Density fluctuations in a circular probe area: eight problems with comments

Conventions. An adsorbate layer is in thermal equilibrium at temperature T on a homogeneous plane, which is infinite in Problems 1 to 5. The number of atoms per area is n + δn(r,t), with constant mean n. The probe is a disc of radius R and area A = πR² that counts the atoms inside it without hindering their motion. It holds N̄ = nA atoms on average, and the deviation δN(t) is the integral of δn over the disc. Angle brackets denote equilibrium averages, k is Boltzmann's constant, and t ≥ 0. The quantity sought is the normalised number correlation

f(t) = ⟨δN(t) δN(0)⟩/⟨δN²⟩.  (1)

Problem 1. The size of the fluctuations

Assume that equal-time density correlations have a range much shorter than R and than the diffusion lengths considered below. Find ⟨δN²⟩ and the equal-time correlation of δn. Evaluate the variance for independent sites that hold at most one atom each.

Solution.

Which ensemble. The rest of the plane is a reservoir of chemical potential μ, so N atoms occur in the probe with weight Z(N) exp(μN/kT), where Z(N) is the canonical partition function. Differentiating the normalised mean with respect to μ gives kT ∂N̄/∂μ = ⟨N²⟩ − N̄². Hence

⟨δN²⟩ = S N̄,  S = (kT/n) ∂n/∂μ,  (2)

with the derivative taken at fixed T.

Why a delta function. On lengths beyond the correlation range, the equal-time correlation acts as a delta function. Its double integral over the disc has to reproduce (2), which fixes its weight:

⟨δn(r,0) δn(r′,0)⟩ = S n δ(r − r′).  (3)

Independent sites. At occupied fraction θ the chemical potential is a constant plus kT ln[θ/(1 − θ)], and n is proportional to θ. Equation (2) gives S = 1 − θ, so that ⟨δN²⟩ = (1 − θ)N̄ is the variance of a binomial distribution. The Poisson value S = 1 is the dilute limit.

Problem 2. How a fluctuation decays

Let no atoms adsorb or desorb. Take the flux as Γ = −nM∇μ + ξ, with a scalar mobility M and a random flux ξ that has zero mean and is uncorrelated with the density at earlier times. Linearise in δn and express f as an integral over the disc.

Solution.

Which diffusion coefficient. To first order ∇μ = (∂μ/∂n)∇δn. The continuity equation ∂δn/∂t = −∇·Γ becomes

∂δn/∂t = D∇²δn − ∇·ξ,  D = nM ∂μ/∂n = MkT/S.  (4)

This D is the collective, or chemical, diffusion coefficient: it relates the mean flux to the density gradient and contains the thermodynamic factor 1/S.

Where the noise goes. Multiply (4), at t > 0, by δn(r′,0) and average. The term with ξ vanishes by the premise, so the correlation obeys the plain diffusion equation with the initial value (3). On the infinite plane its solution is

⟨δn(r,t) δn(r′,0)⟩ = S n G(ρ,t),
G(ρ,t) = exp[−ρ²/(4Dt)]/(4πDt),  (5)

where ρ = |r − r′| and G integrates to 1 over the plane.

What cancels. Integrate (5) over r and r′ in the disc and divide by ⟨δN²⟩ = SnA:

f(t) = (1/A) ∫∫ G(ρ,t) d²r d²r′.  (6)

The factor Sn has dropped out, so interactions between the atoms enter f through D alone. Equation (6) is also the probability that a Brownian walker with coefficient D, started at a random point of the disc, is found in the disc at time t. It puts no condition on the path, so walkers that have left and returned are counted.

Problem 3. From four integrations to one

Show that df/dt is determined by G on the rim of the probe, and evaluate it for the circle.

Solution.

The step that moves the integral to the rim. Since G depends on r − r′, the gradients with respect to the two points obey ∇′G = −∇G. Therefore

∂G/∂t = D∇²G = −D ∇·∇′G.

Insert this in the time derivative of (6) and apply the divergence theorem once in r and once in r′. With outward unit normals u and u′ and line elements dl and dl′,

df/dt = −(D/A) ∮∮ (u·u′) G dl dl′.  (7)

Where the 2 in the variable comes from. Two rim points separated by the angle ψ have u·u′ = cos ψ and ρ² = 2R²(1 − cos ψ). The exponent of G is then

ρ²/(4Dt) = s(1 − cos ψ),  s = R²/(2Dt).  (8)

The factor 2 in the squared chord has turned 4Dt into 2Dt.

Where the Bessel function comes from. The integrand depends on the angle between the points, so one line integral gives 2πR and the other becomes R dψ. The prefactors combine to (D/πR²)(2πR²)/(4πDt) = 1/(2πt). The modified Bessel functions of integer order m have the representation

Iₘ(s) = (1/2π) ∫ cos(mψ) exp(s cos ψ) dψ,

with ψ running from 0 to 2π. The factor cos ψ from the two normals selects m = 1:

df/dt = −exp(−s) I₁(s)/t.  (9)

Because I₁(s) is positive for s > 0, the correlation decreases monotonically.

Problem 4. The closed form

Integrate (9) and fix the constant of integration.

Solution.

Change of variable. From (8), ds/dt = −s/t, so (9) becomes

df/ds = exp(−s) I₁(s)/s.

The antiderivative. The recurrence relations dI₀/ds = I₁ and dI₁/ds = I₀ − I₁/s give

d/ds [exp(−s)(I₀ + I₁)] = exp(−s)(I₁ + I₀ − I₁/s − I₀ − I₁) = −exp(−s) I₁/s.

Thus f + exp(−s)(I₀ + I₁) is a constant.

Which end fixes the constant. Since G ≤ 1/(4πDt), equation (6) forces f to zero as t → ∞, that is, as s → 0. There I₀ = 1 and I₁ = 0, so the constant is 1:

f(t) = 1 − exp(−s)[I₀(s) + I₁(s)],  s = R²/(2Dt).  (10)

The other end is a check. For large s both Bessel functions approach exp(s)/√(2πs), so f → 1 as t → 0, as (1) requires.

The premises of (10) are equilibrium, short-ranged equal-time correlations, a conserved adsorbate, linear isotropic diffusion, an infinite homogeneous plane and uniform counting within a sharp circle.

Problem 5. The two limits and a time scale

Find the long-time tail with a bound on its error, the initial decay, and a relation between D and the time at which f = 1/2.

Solution.

The tail without Bessel functions. For y ≥ 0 one has 1 − y ≤ exp(−y) ≤ 1. Apply this to G in (6), with y = ρ²/(4Dt). For two independent points spread uniformly over the disc, each has mean squared distance R²/2 from the centre and the cross term averages to zero, so the mean of ρ² is R². With x = R²/(4Dt) = s/2,

x(1 − x) ≤ f ≤ x.  (11)

The two bounds merge as x → 0, which gives

f(t) → R²/(4Dt) at long times.  (12)

The tail is the probe area πR² divided by the area 4πDt over which a fluctuation has spread. By (11), f falls short of it by at most the fraction x. This is a tenth or less for t ≥ 5R²/(2D).

Why the start is a square root. The large-s form of the Bessel functions turns (10) into

f ≈ 1 − √(2/(πs)) = 1 − (2/R)√(Dt/π),  Dt ≪ R².  (13)

A straight edge gives the same coefficient. A walker starting at depth z lies beyond the edge at time t with probability (1/2) erfc[z/√(4Dt)], whose integral over positive z is √(Dt/π). Multiplying by the ratio of perimeter to area, 2/R, reproduces the loss in (13).

Why a half-time is used. By (11) the time integral of f diverges logarithmically, so the area under the curve defines no correlation time. The monotonic decay does define a unique half-time t½. Solving (10) for f = 1/2 gives s = 2.236, and therefore

D = cR²/t½,  c = 0.2236.  (14)

Problem 6. A facet with a reflecting edge

Replace the plane by a circular facet of radius L > R, concentric with the probe. Its edge reflects the atoms, so their total number is fixed. Take the fluctuations as Gaussian, with the same S and D up to the edge, and put a = R/L. Find the normalised correlation, now called g(t).

Solution.

What the constraint removes. Expand δn in the orthonormal eigenfunctions of ∇² that have zero normal derivative at the edge. By (3) their amplitudes are uncorrelated, each with variance Sn, and being Gaussian they are independent. Fixing the total number removes the uniform mode and leaves the others unchanged. The delta function in (3) is thus replaced by δ(r − r′) − 1/(πL²), and integration over the probe gives

⟨δN²⟩ = S N̄ (1 − a²).  (15)

Which modes the probe sees. Modes with angular dependence integrate to zero over a concentric disc. The remaining normalised modes are J₀(zₘr/L)/(√π L |J₀(zₘ)|), where r is now the distance from the centre, J₀ and J₁ are Bessel functions of the first kind, and zₘ is the m-th positive zero of J₁. By (4) each decays at the rate zₘ²D/L². Its integral over the probe is 2√π R J₁(zₘa)/(zₘ|J₀(zₘ)|). Square these integrals, multiply by Sn and the decay factors, add, and divide by (15):

g(t) = [4/(1 − a²)] Σₘ [J₁(zₘa)/(zₘJ₀(zₘ))]² exp(−zₘ²Dt/L²).  (16)

Early times. While Dt ≪ (L − R)², a fluctuation from the probe has not reached the edge. The sum over all modes, the uniform one included, then reduces to G. Removing the uniform mode subtracts a² from (6), so

g ≈ (f − a²)/(1 − a²).  (17)

The constraint therefore lowers the curve even before diffusion has reached the edge.

Late times. The first term of (16) outlasts the rest. The tail (12) gives way to an exponential with time constant L²/(z₁²D), where z₁ = 3.832.

Problem 7. From atom number to emission current

Let the probe collect field-emitted electrons uniformly from the disc, at a fixed and uniform surface field E. Take the elementary Fowler–Nordheim law for a triangular barrier,

j ∝ (E²/φ) exp(−bφ^(3/2)/E),  b = 4√(2mₑ)/(3ħe),

where j is the current density, φ the work function as an energy, mₑ the electron mass and e the elementary charge. Assume that φ follows the local density with slope φₙ = dφ/dn, that j responds linearly to δn, and that the current has no other noise. Relate the current fluctuations to δN.

Solution.

The sensitivity. Logarithmic differentiation gives

∂ ln j/∂φ = −[1 + 3bφ^(3/2)/(2E)]/φ.

Multiply by δφ = φₙδn and average over the disc. For the probe current i, with mean ī,

δi/ī = β δN/N̄,  β = −(nφₙ/φ)[1 + 3bφ^(3/2)/(2E)].  (18)

What needs calibration. For nonzero β, the factor β² cancels in the normalised current correlation, which therefore equals f on the plane and g on the closed facet. Finding D from it requires no value of β. The amplitude does require one: by (15) and (18), the relative root-mean-square current fluctuation σ obeys

σ² = β²S(1 − a²)/N̄,  (19)

with a = 0 for the plane.

Problem 8. Potassium on a tungsten emitter facet

Model a K layer on a W facet by the premises above, with these assumed parameters: probe radius R = 5 nm, facet radius L = 20 nm, density n = 3 nm⁻², work function of the covered facet φ = 2.2 eV, slope φₙ = −0.05 eV nm², and field E = 2 V/nm. The made-up readings are half-times of the current correlation of 10 ms at T₁ = 250 K and 0.5 ms at T₂ = 300 K, and σ = 2 % at T₁. All results belong to this model, with D the coefficient in the applied field.

(a) Find D for an open surface, treated as the infinite plane, and for a closed facet. (b) Assuming D = D₀ exp(−Q/kT), find Q and D₀. (c) Find S and MkT for the closed facet at T₁. (d) Find how the late decay at T₁ distinguishes the two boundaries.

Solution.

(a) The open surface follows (14). The closed facet has a = 0.25, and solving g = 1/2 with the first eight terms of (16) gives D = κR²/t½ with κ = 0.1925. The early-time form (17), which requires f = (1 + a²)/2, gives 0.1925 as a check. The coefficients are:

At 250 K: open, 5.59 × 10⁻¹² cm²/s; closed, 4.81 × 10⁻¹² cm²/s.
At 300 K: open, 1.12 × 10⁻¹⁰ cm²/s; closed, 9.62 × 10⁻¹¹ cm²/s.

Applying (10) to this closed facet would overestimate D by 16 %, although the probe covers no more than 6.25 % of its area.

(b) The factors c and κ depend on geometry and not on temperature, so they cancel from the ratio of the two coefficients. For either boundary,

Q = k ln[t½(T₁)/t½(T₂)]/(1/T₁ − 1/T₂) = 0.387 eV.

The boundary does affect the prefactor D₀ = D(T₁) exp(Q/kT₁), which is 3.58 × 10⁻⁴ cm²/s for the open surface and 3.08 × 10⁻⁴ cm²/s for the closed facet.

(c) The probe holds N̄ = 236 atoms on average. The Fowler–Nordheim exponent is bφ^(3/2)/E = 11.1, so (18) gives β = 1.21. From (19),

S = σ²N̄/[β²(1 − a²)] = 0.0689.

By (15), the variance ⟨δN²⟩ is this fraction of its value for a layer with S = 1 at the same mean density on the same facet. By (4), MkT = SD = 3.31 × 10⁻¹³ cm²/s. The collective coefficient exceeds this by the thermodynamic factor 1/S = 14.5, so amplitude and half-time together separate the mobility from the thermodynamics.

(d) On the open surface, (11) guarantees the tail to within a tenth from t = 5R²/(2D) = 112 ms onward. At that time the tail R²/(4Dt) equals 1/10, and (10) gives f = 0.0908. The closed facet, fitted to the same half-time, has by (16) already fallen to g = 0.0456, and its final decay is exponential with time constant 56.6 ms. The two curves thus cross 1/2 together but differ by a factor of 2.0 at 112 ms. At still later times the product of t and the correlation tends to zero on the closed facet, whereas on the open surface it tends to R²/(4D) = 11.2 ms, which gives a second determination of D.

Time t is varied in the plot, which compares f from (10) with g from (16) on logarithmic axes for R = 5 nm and L = 20 nm, each with its own D fitted to the half-time of 10 ms at T₁. The two curves nearly coincide around the half-time, so that reading alone cannot tell the boundaries apart. Later f approaches the tail (12) from below and lies within a tenth of it beyond the mark at 112 ms, whereas g falls away exponentially.

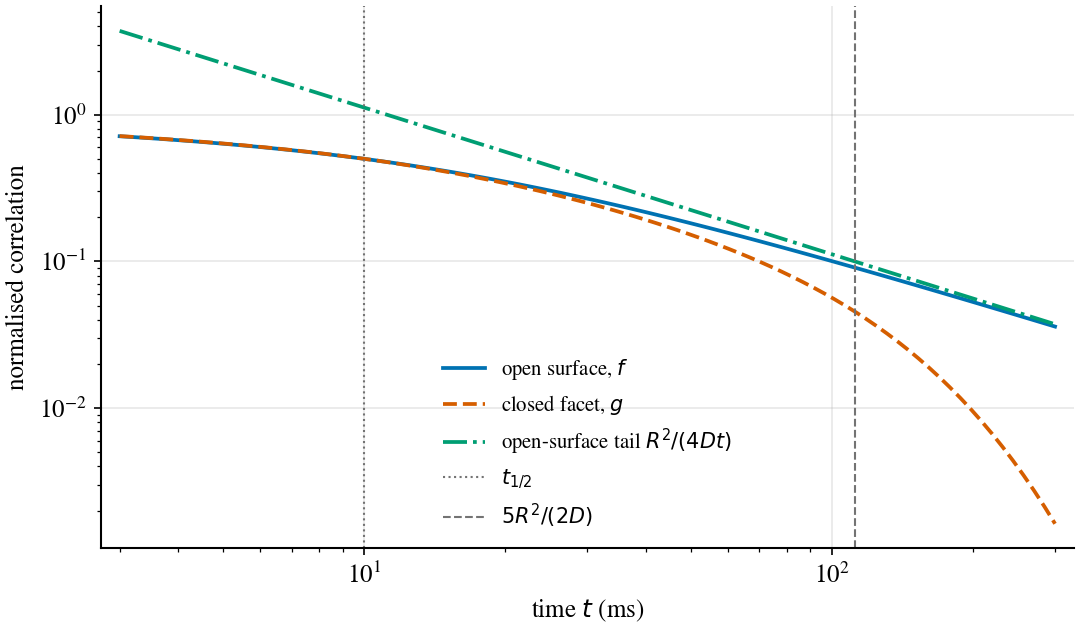

